TWO RELAXATION RATES OF A COMPENSATED DONOR–ACCEPTOR LAYER

Student: A semiconductor layer holds donors and acceptors, both at the uniform concentration C. I add a small ripple to each. Why doesn't the donor ripple decay with the donor diffusivity and the acceptor ripple with the acceptor diffusivity?

Lecturer: Both dopants are charged, so a ripple in one makes a field that moves the other. The ripples decay as two joint modes. Write Dd and Da, each a single symbol, for the donor and acceptor diffusivities at n = p = nᵢ, where nᵢ is the intrinsic carrier concentration at the process temperature. For C ≫ nᵢ the modes have the diffusivities

fast: Λ₊ ≈ (Dd + Da) C/(2nᵢ)
slow: Λ₋ ≈ 2 Dd Da/(Dd + Da).

The fast mode levels the net doping. The slow mode carries donors and acceptors in nearly equal amounts.

Student: I want that derived twice, by routes that don't lean on each other.

Lecturer: The first route follows fluxes and fields. The second compares free energy with friction and never writes down a field.

FIRST ROUTE: FLUXES AND A 2 × 2 MATRIX

Lecturer: Let Nd and Na be the concentrations of donors, each with charge +q, and acceptors, each with charge −q. All are ionized and none are paired. Let φ be the electric potential, zero where n = nᵢ, and let ψ = qφ/(k_B T). Carriers are nondegenerate and in equilibrium with each other and with the potential:

n = nᵢ exp(ψ), p = nᵢ exp(−ψ).

Quasineutrality sets n − p = Nd − Na, hence

2nᵢ sinh ψ = Nd − Na.

The dopants diffuse and drift, with mobility and diffusivity tied by the Einstein relation:

Jd = −Dd (∂ₓNd + Nd ∂ₓψ)
Ja = −Da (∂ₓNa − Na ∂ₓψ).

The signs differ because the field pushes the two charges in opposite directions.

Student: You wrote constant diffusivities. What if Dd rises with n/nᵢ and Da with p/nᵢ?

Lecturer: Let them be any smooth functions of those ratios. In the undisturbed layer Nd = Na = C, so ψ = 0 and n = p = nᵢ. Both brackets vanish there. A first-order change of Dd therefore multiplies a first-order bracket and enters at second order. The linear problem contains the values at n = p = nᵢ.

Now set Nd = C + u cos kx and Na = C + v cos kx, with amplitudes u and v that depend on time. To first order sinh ψ = ψ, which gives

ψ = (u − v) cos kx/(2nᵢ).

Student: How small must the ripple be?

Lecturer: Two conditions were used. Replacing Nd ∂ₓψ by C ∂ₓψ, and likewise for the acceptors, needs |u| and |v| ≪ C. Linearizing sinh ψ needs |u − v| ≪ 2nᵢ. For C ≫ nᵢ a ripple in one dopant alone that meets the second condition also meets the first.

Define r = C/(2nᵢ). Continuity, ∂ₜN = −∂ₓJ for each dopant, becomes

du/dt = −k² Dd [(1 + r) u − r v]
dv/dt = −k² Da [(1 + r) v − r u].

A mode has u and v both proportional to exp(−Λk²t), so Λ is an eigenvalue of the matrix with rows

[ Dd (1 + r), −Dd r ]
[ −Da r, Da (1 + r) ].

Its trace is (Dd + Da)(1 + r). Its determinant is Dd Da [(1 + r)² − r²] = Dd Da (1 + 2r). Hence

Λ² − (Dd + Da)(1 + r) Λ + Dd Da (1 + 2r) = 0.

The larger root is

Λ₊ = ½ { (Dd + Da)(1 + r) + √[ (Dd − Da)² (1 + r)² + 4 Dd Da r² ] }

and the product of the roots gives the smaller one,

Λ₋ = Dd Da (1 + 2r)/Λ₊.

Student: Where do your two short formulas come from?

Lecturer: From r → ∞. Divided by r, the square root tends to √[(Dd − Da)² + 4 Dd Da] = Dd + Da. So Λ₊/r → Dd + Da, which is the fast result. Put this into the product formula: Λ₋ → 2r Dd Da/[r (Dd + Da)] = 2 Dd Da/(Dd + Da), which is the slow result.

Student: Does the fast mode have v = −u, since it carries the net doping?

Lecturer: The first row of the matrix decides that:

v/u = (1 + r)/r − Λ/(Dd r).

For the fast mode the limit is 1 − (Dd + Da)/Dd = −Da/Dd. The amplitudes are opposite in sign and in the ratio of the diffusivities, so v = −u requires Dd = Da. For the slow mode the limit is v/u = 1.

Student: Is the slow mode then strictly neutral in the dopants?

Lecturer: In the limit. At large finite r the same row gives

(u − v)/u ≈ (Da − Dd)/[(Da + Dd) r].

This small net doping supplies the field that holds back the faster dopant and pulls the slower one along.

Student: Suppose I ripple the donors alone, with amplitude U, and leave the acceptors uniform. What is left after the fast mode has died?

Lecturer: Split the start into the limiting mode shapes:

(U, 0) = α (Dd, −Da) + β (1, 1).

The second component gives β = α Da, and the first then gives α = U/(Dd + Da). What remains is β = U Da/(Dd + Da) in both dopants. The initially uniform acceptors have acquired a ripple, which then decays at the slow rate.

Student: You imposed quasineutrality. Show me what it costs.

Lecturer: Keep Poisson's equation with permittivity ε. For the ripple, with ψ and w = u − v now read as amplitudes,

ε (k_B T/q) k² ψ = q (w − 2nᵢψ).

Solving for ψ,

ψ = w/[2nᵢ (1 + k²ℓ²)], with ℓ² = ε k_B T/(2q²nᵢ).

The matrix keeps its form with r replaced by r/(1 + k²ℓ²). Quasineutrality is the premise k²ℓ² ≪ 1.

Student: Put numbers in.

Lecturer: Take a model semiconductor layer at 1050 °C, of thickness h = 100 nm, with no dopant flux and no field at its faces. The lowest ripple that fits has k = π/h. The assumed parameters are these:

nᵢ = 10¹⁹ cm⁻³
C = 2 × 10²⁰ cm⁻³
Dd = 4 × 10⁻¹⁵ cm²/s
Da = 10⁻¹⁴ cm²/s
relative permittivity = 12.

They give r = 10 and k²ℓ² = 0.00373. The quasineutral results for this model are:

fast, short formula: 1.40 × 10⁻¹³ cm²/s
fast, full root: 1.48 × 10⁻¹³ cm²/s
slow, short formula: 5.71 × 10⁻¹⁵ cm²/s
slow, full root: 5.66 × 10⁻¹⁵ cm²/s.

With the full roots, the decay times 1/(Λk²) are 68.3 s and 1790 s. For a start with rippled donors alone, the limiting formula leaves a fraction 0.714 of the donor amplitude in each dopant for the slow stage.

The full fast root keeps climbing with C, while the slow one levels off. Both are plotted against C with their short formulas, for fixed nᵢ = 10¹⁹ cm⁻³, Dd = 4 × 10⁻¹⁵ cm²/s and Da = 10⁻¹⁴ cm²/s. Each full root approaches its short formula once C is well above nᵢ; near and below nᵢ the short formulas fail.

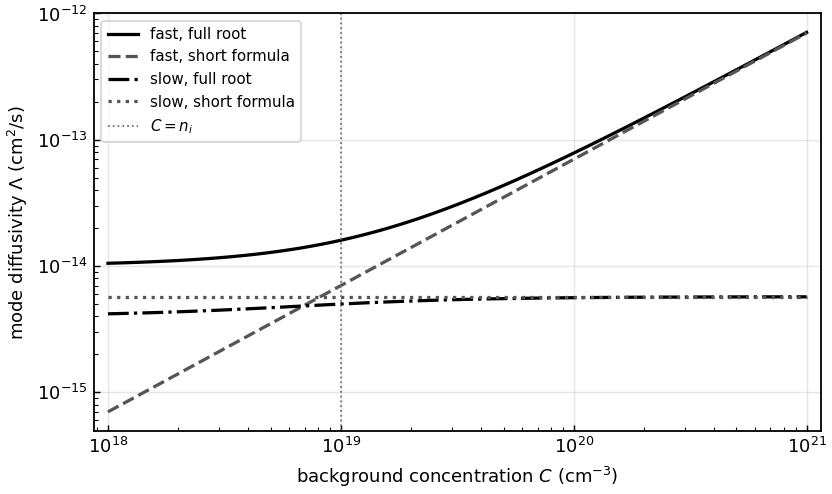

SECOND ROUTE: FREE ENERGY AGAINST FRICTION

Student: Now forget the fluxes, the field and the matrix. What do you start from?

Lecturer: From the free energy of the layer at fixed temperature. Each dopant is an ideal dilute species, so its free energy per volume, divided by k_B T, is N ln N − N plus a term linear in N, with N measured in a fixed concentration unit. The linear terms drop out because a ripple leaves the total amounts unchanged.

Student: And the carriers?

Lecturer: Let their share be g(w), where w = Nd − Na is now the local net doping. Neutrality demands that one more unit of w bring one electron or remove one hole. In carrier equilibrium both cost the same chemical potential, k_B T ln(n/nᵢ), measured from its value at n = nᵢ. With n − p = w and np = nᵢ²,

g′(w) = ln(n/nᵢ) = arsinh[w/(2nᵢ)].

Therefore g″(0) = 1/(2nᵢ), and g contributes w²/(4nᵢ) at second order. Each dopant contributes its squared disturbance divided by 2C. The mean of cos² kx over the layer is ½, so the ripple's mean free energy per volume is

F = [k_B T/(4C)] P, with P = u² + v² + r (u − v)².

Here r = C/(2nᵢ) as before, and u and v are again the amplitudes.

Student: That is an energy. A rate needs a clock.

Lecturer: The clock is friction. A dopant atom drifting with mean velocity V feels the drag k_B T V/D, with D its own diffusivity. Conservation of donors requires the flux CV = −(du/dt) sin(kx)/k. The acceptors obey the same relation with v. Averaged over the layer, the drag dissipates the power per volume

Φ = [k_B T/(2Ck²)] [ (du/dt)²/Dd + (dv/dt)²/Da ].

For slow motion without inertia, the drag balances the thermodynamic force in each coordinate:

[k_B T/(2Ck²)] (du/dt)/Dd = −∂F/∂u,

and likewise for v with Da. Insert du/dt = −Λk²u and dv/dt = −Λk²v. With Q = u²/Dd + v²/Da, the two balances read

∂P/∂u = Λ ∂Q/∂u, ∂P/∂v = Λ ∂Q/∂v.

Multiply the first by u, the second by v, and add. Since P and Q are quadratic, this gives P = ΛQ. So Λ equals the quotient R = P/Q, and the balances say that R is stationary against changes of u and v.

Student: Why does that give the fast and the slow mode and nothing else?

Lecturer: R depends on the ratio u : v alone, so it has a largest and a smallest value. Both are stationary. They differ, because P contains the product uv and Q doesn't, so P can't be a multiple of Q. Two linear balances for two amplitudes admit at most two values of Λ. Hence Λ₊ = max R and Λ₋ = min R.

Student: You still have to find them. Won't you end up solving the old quadratic?

Lecturer: No. I trap each one between bounds. Start with the fast mode. Any trial ratio gives a lower bound on a maximum. With u = Dd and v = −Da in common units,

R = r (Dd + Da) + (Dd² + Da²)/(Dd + Da) > r (Dd + Da).

For the upper bound, the Cauchy–Schwarz inequality gives (u − v)² ≤ (Dd + Da) Q. Also u² + v² < (Dd + Da) Q, because each diffusivity is smaller than their sum. Together,

r (Dd + Da) < Λ₊ < (1 + r)(Dd + Da).

The ratio of the bounds is 1 + 1/r = 1 + 2nᵢ/C, which tends to 1 for C ≫ nᵢ. This proves the fast formula.

Student: And the slow mode?

Lecturer: A trial now gives an upper bound. With u = v the carrier term vanishes:

Λ₋ ≤ 2/(1/Dd + 1/Da) = 2 Dd Da/(Dd + Da).

The 2 counts the mixing terms of the two dopants. The denominator adds their frictions.

Student: An upper bound alone would let Λ₋ be much smaller.

Lecturer: So I need a lower bound. Write u = m + δ and v = m − δ. Then

P = 2m² + 2(1 + 2r) δ².

For either sign,

(m ± δ)² ≤ [1 + 1/(2r)] m² + (1 + 2r) δ²,

because the right side minus the left is the square [m/√(2r) ∓ √(2r) δ]². Call the right side B. Then Q ≤ (1/Dd + 1/Da) B. Multiplying B by 4r/(1 + 2r) gives 2m² + 4rδ², which doesn't exceed P. Thus P ≥ 4rB/(1 + 2r), and dividing by the bound on Q,

R ≥ [2r/(1 + 2r)] · 2 Dd Da/(Dd + Da).

Since 2r = C/nᵢ, the slow diffusivity is trapped:

[C/(C + nᵢ)] · 2 Dd Da/(Dd + Da) ≤ Λ₋ ≤ 2 Dd Da/(Dd + Da).

The prefactor tends to 1 for C ≫ nᵢ, which proves the slow formula.

Student: Do the full roots of the model layer respect these bounds?

Lecturer: They do. The fast one lies between 1.40 × 10⁻¹³ and 1.54 × 10⁻¹³ cm²/s. The slow one lies between 5.44 × 10⁻¹⁵ and 5.71 × 10⁻¹⁵ cm²/s.

Student: Then say in words why C speeds up one mode and cancels from the other.

Lecturer: Net doping forces the carriers away from n = p = nᵢ, at the free-energy cost w²/(4nᵢ) per volume in units of k_B T. The dopants' own mixing cost is smaller by a factor of order nᵢ/C. The friction for a given rate of change also falls as 1/C. The ratio of carrier cost to friction therefore grows as C/nᵢ. In the slow mode the carriers are barely disturbed. Mixing cost and friction both scale as 1/C, and their ratio is free of C.

WHAT EACH ROUTE ASSUMES

Student: Which premises do the routes share?

Lecturer: Both take equal uniform background concentrations, singly ionized dopants without pairing or precipitation, nondegenerate carriers in equilibrium, local neutrality, constant temperature and small ripples. Both use C ≫ nᵢ at the end, to pass to the short formulas.

Student: What does the first route assume on its own?

Lecturer: It assumes the drift–diffusion flux of each dopant, with the Einstein relation between mobility and diffusivity. It lets the diffusivities depend smoothly on n/nᵢ and p/nᵢ. In return it gives both roots at any r, the mode shapes, and the correction k²ℓ² when neutrality is relaxed.

Student: And the second?

Lecturer: It assumes ideal mixing of the dopants, a carrier free energy fixed by the local net doping, and a drag on each dopant that depends on its own velocity alone. The last premise excludes friction between donors and acceptors. The Einstein relation enters through the drag coefficient k_B T/D. In return it gives bounds at every r > 0: the relative width is 2nᵢ/C for the fast mode, measured against its lower bound, and nᵢ/C for the slow mode, measured in the same way.